# How much nitrogen keeps silicon and fluorine below a set temperature

Dear colleague,

When silicon powder reacts completely with fluorine in a thermally insulated volume, the heat released must be stored in whatever is present at the end: the silicon tetrafluoride and the nitrogen. The least amount of nitrogen that holds the temperature at or below $T_{\max}$ follows from this balance. Per mole of reaction it is $N_{\min}=\max(0,N_d)$, with

$$N_d=\frac{-\Delta H(T_0)-C_{\rm prod}\,(T_{\max}-T_0)}{c_d\,(T_{\max}-T_0)} .$$

Here $T_0$ is the starting temperature, $\Delta H(T_0)$ the reaction enthalpy at $T_0$, $C_{\rm prod}$ the total heat capacity of the products of one mole of reaction, and $c_d$ the heat capacity of one mole of diluent. I derive this below, show that in a closed batch of uniform temperature the limit also holds while the reaction is under way, and turn the result into a gas composition.

## Conventions and premises

The reaction is

$$\mathrm{Si(s)+2\,F_2(g)\longrightarrow SiF_4(g)} .$$

One mole of reaction consumes 1 mol of Si and 2 mol of F$_2$ and forms 1 mol of SiF$_4$. It is accompanied by $N\ge 0$ moles of N$_2$. The reaction enthalpy $\Delta H(T)$ is the enthalpy of the products minus that of the reactants, both at temperature $T$ and at the working pressure $p$. It is negative when heat is released. I write

$$Q=-\Delta H(T_0),\qquad \Delta T=T_{\max}-T_0 .$$

All heat capacities are taken at constant pressure. The premises are these.

1. Silicon and fluorine are present in the ratio 1 to 2, and the reaction runs to completion. Nitrogen does not react.
2. Everything starts at $T_0$, and $T_{\max}>T_0$.
3. The pressure is $p$ throughout. No heat crosses the boundary, the work is that of expansion against $p$, and changes of kinetic and potential energy are set to zero.
4. The gases form an ideal mixture, and the enthalpy of the powder is proportional to its amount. The total enthalpy is then a sum of contributions from the separate substances.
5. Heat capacities are constant between $T_0$ and $T_{\max}$, and positive at every temperature.
6. At each moment the powder and the gas in the closed batch share one uniform temperature, and the substances present are Si, F$_2$, SiF$_4$ and N$_2$.

## Step 1: the enthalpy is conserved

The first law for the closed batch, with no heat exchanged, reads

$$\Delta U=-p\,\Delta V .$$

Because $p$ is constant, $p\,\Delta V=\Delta(pV)$. Moving this term to the left gives

$$\Delta(U+pV)=0 .$$

The quantity in brackets is the enthalpy. The initial mixture at $T_0$ and the final mixture at its temperature $T_f$ therefore have equal enthalpies.

The same condition holds for a steady stream that carries powder and gas together in these proportions, if there is no shaft work, premise 3 applies to the stream, and all of it leaves at one temperature $T_f$. Its energy balance says that the enthalpy entering per mole of reaction equals the enthalpy leaving. The result for the final temperature, derived in steps 2 to 4, thus covers both arrangements. Step 5 treats the closed batch.

## Step 2: a convenient path between the two states

Enthalpy is a function of state, so its change may be computed along any path with the right end points. I choose two stages.

**Stage A.** Convert all the silicon and fluorine at the fixed temperature $T_0$. The enthalpy changes by $\Delta H(T_0)=-Q$. The nitrogen contributes nothing, since its amount, temperature and pressure are unchanged and the mixture is ideal.

**Stage B.** Bring the products and the nitrogen from $T_0$ to a temperature $T$. Call the enthalpy change in this stage $h(T)$. For $T$ between $T_0$ and $T_{\max}$, premise 5 gives

$$h(T)=\int_{T_0}^{T}\left(C_{\rm prod}+N c_d\right)dT'=\left(C_{\rm prod}+N c_d\right)(T-T_0) .$$

The reactants do not appear in stage B because they were used up in stage A. Their heat capacities are therefore absent from the final formula.

The sum of the two stages must vanish at the final temperature:

$$-Q+h(T_f)=0,\qquad\text{hence}\qquad h(T_f)=Q .$$

## Step 3: from a temperature limit to a heat limit

Since the heat capacities are positive, $h$ increases strictly with temperature. It follows that

$$T_f\le T_{\max}\quad\Longleftrightarrow\quad h(T_f)\le h(T_{\max}) .$$

The left member of the second inequality is $Q$. The right member lies at the edge of the range in which the heat capacities are constant, so its linear form applies. The temperature requirement becomes

$$Q\le\left(C_{\rm prod}+N c_d\right)\Delta T .$$

In words, the products and the diluent must be able to take up the heat of reaction while warming by no more than $\Delta T$.

This route through $h(T_{\max})$ does not need constant heat capacities above $T_{\max}$. If too little nitrogen is present, the inequality fails, and the strict increase of $h$ proves that $T_f$ exceeds $T_{\max}$. How far it exceeds the limit would require heat capacities at higher temperatures, but the minimum diluent does not depend on that.

## Step 4: solve for the diluent

Subtract $C_{\rm prod}\,\Delta T$ from both sides:

$$Q-C_{\rm prod}\,\Delta T\le N c_d\,\Delta T .$$

The factor $c_d\,\Delta T$ is positive by premises 2 and 5, so division by it preserves the direction of the inequality:

$$N\ge\frac{Q-C_{\rm prod}\,\Delta T}{c_d\,\Delta T}=N_d .$$

With $Q=-\Delta H(T_0)$ this is the expression at the head of the letter.

An amount of nitrogen cannot be negative. If $N_d>0$, the smallest permitted amount is $N_d$, and with that amount $T_f=T_{\max}$. If $N_d\le 0$, the inequality is already satisfied at $N=0$, and no diluent is needed. Both cases are contained in

$$N_{\min}=\max(0,N_d) .$$

An endothermic reaction has $Q<0$, which makes $N_d$ negative and leads to the second case.

## Step 5: the limit also holds during the reaction

The final temperature would be a poor guide if the mixture could pass through a hotter state on the way. Under the premises the temperature of the closed batch cannot exceed $T_{\max}$ at any stage, as the following argument shows.

Let a fraction $\xi$ of the reaction have taken place, with $0\le\xi\le1$, and let $C_{\rm reac}$ be the heat capacity of 1 mol of Si plus 2 mol of F$_2$. The heat capacity of the partly converted mixture is

$$K_\xi=(1-\xi)\,C_{\rm reac}+\xi\,C_{\rm prod}+N c_d .$$

Conversion of the fraction $\xi$ at $T_0$ changes the enthalpy by $-\xi Q$, and subsequent warming to $T_{\max}$ adds $K_\xi\,\Delta T$. By the reasoning of step 3, the temperature at this stage is at or below $T_{\max}$ if and only if

$$\xi Q\le K_\xi\,\Delta T .$$

Suppose now that $N\ge N_{\min}$. Then $Q\le(C_{\rm prod}+N c_d)\Delta T$, and multiplication by $\xi\ge0$ gives

$$\xi Q\le\xi\left(C_{\rm prod}+N c_d\right)\Delta T .$$

The right side is no larger than $K_\xi\,\Delta T$, because

$$K_\xi-\xi\left(C_{\rm prod}+N c_d\right)=(1-\xi)\left(C_{\rm reac}+N c_d\right)\ge0 .$$

The required inequality therefore holds for every $\xi$. The amount of nitrogen that protects the final state of the batch protects each earlier state as well.

## Step 6: a check by the reverse path

One may instead warm the reactants and the nitrogen to $T_{\max}$ first, and let the reaction proceed there. At the limiting amount of nitrogen, the enthalpy balance along this path is

$$\left(C_{\rm reac}+N_d c_d\right)\Delta T+\Delta H(T_{\max})=0 .$$

Kirchhoff's law connects the reaction enthalpies at the two temperatures. With constant heat capacities it reads

$$\Delta H(T_{\max})=\Delta H(T_0)+\left(C_{\rm prod}-C_{\rm reac}\right)\Delta T .$$

On insertion, the terms in $C_{\rm reac}$ cancel:

$$\left(C_{\rm prod}+N_d c_d\right)\Delta T+\Delta H(T_0)=0 .$$

This is the earlier balance, so both paths give the same $N_d$.

The check also fixes which quantities belong together. The reaction enthalpy at $T_0$ goes with the heat capacity of the products, while the reaction enthalpy at $T_{\max}$ goes with that of the reactants. Combining $\Delta H(T_{\max})$ with $C_{\rm prod}$ would shift the calculated diluent by $-(C_{\rm prod}-C_{\rm reac})/c_d$.

## Step 7: what the formula says about your choices

**The temperature limit.** Separating the two terms gives

$$N_d=\frac{Q}{c_d\,\Delta T}-\frac{C_{\rm prod}}{c_d} .$$

The first term is the nitrogen that would be needed if the products stored no heat. The second is the amount of nitrogen whose heat capacity equals that of the products. At fixed $T_0$, the derivative with respect to the limit is

$$\frac{\partial N_d}{\partial T_{\max}}=-\frac{Q}{c_d\,(\Delta T)^2} .$$

Where $N_d>0$, a stricter limit requires more diluent. If the permitted rise is halved, the first term doubles and the second stays as it is.

**The reaction enthalpy.** An error $\delta Q$ in the heat of reaction changes the result by

$$\delta N_d=\frac{\delta Q}{c_d\,\Delta T} .$$

**Surplus silicon.** Suppose $e$ additional moles of silicon per mole of reaction remain unreacted but share the common temperature. If their molar heat capacity is $c_s$, then $e\,c_s$ is added to $C_{\rm prod}$, and $N_d$ falls by $e\,c_s/c_d$. Leaving this surplus out of the calculation errs towards more nitrogen.

**Heat loss.** If a net heat $q\ge0$ leaves per mole of reaction before completion, the enthalpy balance becomes $h(T_f)=Q-q$. The threshold $N_d$ then falls by $q/(c_d\,\Delta T)$. The adiabatic value is thus sufficient when heat is lost too.

## Step 8: the gas composition

You set gas flows, so a mole fraction is the more useful form. The gas supplied per mole of reaction contains 2 mol of F$_2$ and $N$ moles of N$_2$. Its fluorine fraction is

$$y=\frac{2}{2+N} .$$

This decreases as $N$ grows, so the lower bound on $N$ is an upper bound on $y$. For $N_d\ge0$,

$$y\le y_{\max}=\frac{2}{2+N_d}=\frac{2c_d\,\Delta T}{Q+\left(2c_d-C_{\rm prod}\right)\Delta T} .$$

The last form follows on multiplying numerator and denominator by $c_d\,\Delta T$. The corresponding ratio of nitrogen to fluorine is $N_d/2$. For ideal gases measured at the same temperature and pressure, this is also the ratio of volumes.

## Numerical illustration: silicon powder, F$_2$ and N$_2$

Take a model batch that starts at 300 K and must not exceed 600 K. The permitted rise is 300 K. The thermochemical inputs are assumed, round model parameters:

| Quantity | Assumed value |
|---|---|
| $\Delta H(T_0)$ per mole of reaction | −1600 kJ/mol |
| $C_{\rm prod}$, for 1 mol of SiF$_4$ | 80 J/(mol K) |
| $C_{\rm reac}$, for 1 mol of Si and 2 mol of F$_2$ | 90 J/(mol K) |
| $c_d$, for 1 mol of N$_2$ | 30 J/(mol K) |

The first term of $N_d$ is 177.8 and the second is 2.7. Their difference is

$N_d=$ 175.1 mol of N$_2$ per mole of reaction.

The value is positive, so nitrogen is needed. The ratio of nitrogen to fluorine must be at least 87.6, and the gas may contain at most 1.13 % of F$_2$ by mole.

With this amount of nitrogen, the enthalpy balance returns a final temperature of 600 K, which is the prescribed limit. At half conversion the balance of step 5 gives 450 K, below the limit.

For a concrete batch, take 1 mg of powder. With an atomic mass of 28.085 amu, it contains 3.56 × 10⁻⁵ mol of silicon, which is also the number of moles of reaction. At 300 K and 100 kPa, the ideal-gas law gives 1.78 cm³ of fluorine and at least 156 cm³ of nitrogen.

Two variations show how the model responds. If the heat of reaction were larger by 10 kJ/mol, the requirement would rise by 1.11 mol of N$_2$ per mole of reaction. If the limit were lowered to 450 K, which halves the permitted rise, the requirement would become 352.9 mol, and the largest permitted fluorine fraction would fall to 0.564 %. These figures belong to the model with the assumed parameters in the table.

The nitrogen requirement climbs ever more steeply as the temperature limit is lowered towards the starting temperature. The curve shows $N_d$ against $T_{\max}$, with $T_0$ fixed at 300 K, $\Delta H(T_0)$ at −1600 kJ/mol, $C_{\rm prod}$ at 80 J/(mol K) and $c_d$ at 30 J/(mol K). The vertical lines mark the prescribed limit of 600 K and the stricter one of 450 K.

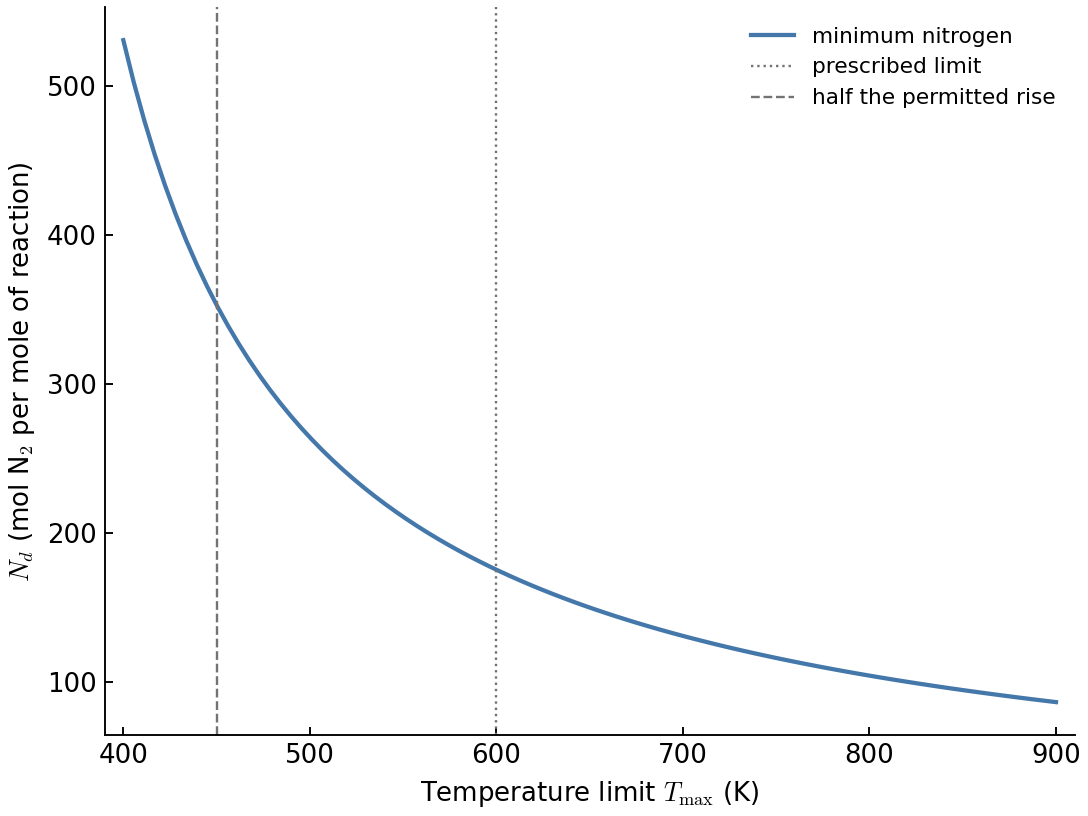

